A source holds an acceptor dopant at activity $a$ while a model semiconductor (gap 1.5 eV, 1000 K) comes to equilibrium with it. How many ionised acceptors, density $C$, does the crystal take up? With the intrinsic carrier density $n_i$ and a doping strength $\alpha$ proportional to $a$, charge neutrality gives $C=n_i\alpha/\sqrt{1+\alpha}$. This has two simpler limits: $n_i\alpha$ for weak doping and $n_i\sqrt{\alpha}$ for strong doping. The figure compares all three with a numerical solution that includes hole degeneracy and the filling of sites, but no Coulomb interaction between the charges. The green line estimates what that omission costs.

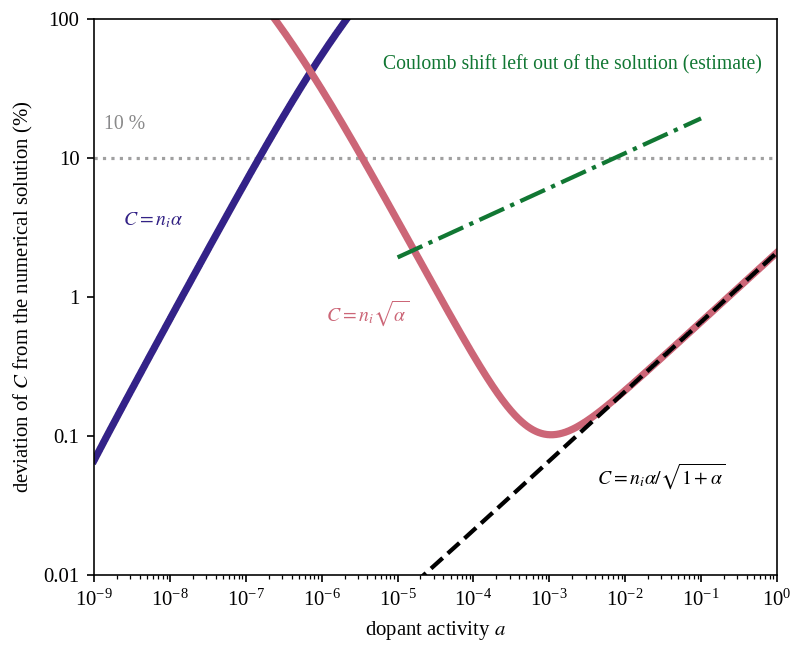

Both axes are logarithmic, so the eye manages about one and a half digits. Reading upwards from the decade marks gives these deviations in per cent:

| $a$ | $n_i\alpha$ (blue) | $n_i\sqrt{\alpha}$ (salmon) | full formula (dashed) | Coulomb (green) |
|---|---|---|---|---|
| $10^{-8}$ | 0.7 | off scale | off scale | not drawn |
| $10^{-7}$ | 7 | off scale | off scale | not drawn |
| $10^{-6}$ | 55 | 30 | off scale | not drawn |
| $10^{-5}$ | off scale | 3.5 | off scale | 2 |
| $10^{-4}$ | off scale | 0.4 | 0.02 | 3.4 |
| $10^{-3}$ | off scale | 0.10 | 0.07 | 6 |
| $10^{-2}$ | off scale | 0.2 | 0.2 | 11 |

**One constant governs both limits.** Compared with the full formula, the linear law is too large by about $\alpha/2$ when $\alpha$ is small, and the square-root law by about $1/(2\alpha)$ when $\alpha$ is large. The blue entry at $10^{-8}$ therefore gives $\alpha=0.014$, and the salmon entry at $10^{-5}$ gives $\alpha\approx14$. Both mean $\alpha/a\approx1.4\times10^{6}$. The blue and salmon curves must cross at $\alpha=1$, where each law is too large by $\sqrt2-1$, or 41 %. Read the activity below that crossing: its inverse is the same constant, found a third way.

**The salmon minimum is a sum of two errors.** At $10^{-3}$ the dashed line accounts for 0.07 of the 0.10. That part comes from hole degeneracy and site filling, and it grows roughly as $\sqrt a$. The remaining 0.03 comes from neglecting intrinsic carriers, and it falls as $1/a$. Both make the formula too large, so they add. The minimum lies where their slopes cancel, which requires the rising part to be twice the falling part, as the table shows within its rounding.

**The green column sets the upper limit.** At the salmon minimum, the Coulomb shift is about sixty times the plotted deviation. Agreement to 0.1 % there is agreement with the numerical model, not with a real crystal. For a tolerance of 10 %, the dotted line then gives these ranges:

- $C=n_i\alpha$ is good enough up to $a\approx1.5\times10^{-7}$.
- $C=n_i\sqrt{\alpha}$ is good enough from about $3\times10^{-6}$ to $7\times10^{-3}$, where the green line takes over as the limit.
- Between these ranges, a factor of about twenty in activity, the full formula is needed.

**A stricter tolerance costs most at the upper end.** The green entries grow by only about 1.8 per decade, close to $10^{1/4}$. Halving the tolerance therefore divides the upper limit by about $2^4=16$, while the lower limit only about doubles. At 5 %, the square-root range shrinks from more than three decades to less than two: roughly $7\times10^{-6}$ to $5\times10^{-4}$.

Follow this down to where the salmon and green lines cross, slightly above 2 %. Below that tolerance, no activity keeps both errors within bounds separately. But they have opposite signs: the square-root law overestimates the model's $C$, while the Coulomb interaction raises the true one. The net error is therefore their difference. It vanishes near the crossing and stays below 2 % from about $9\times10^{-6}$ to $4.5\times10^{-5}$, a factor of five in activity. Because this window relies on cancellation, it is only as trustworthy as the green estimate.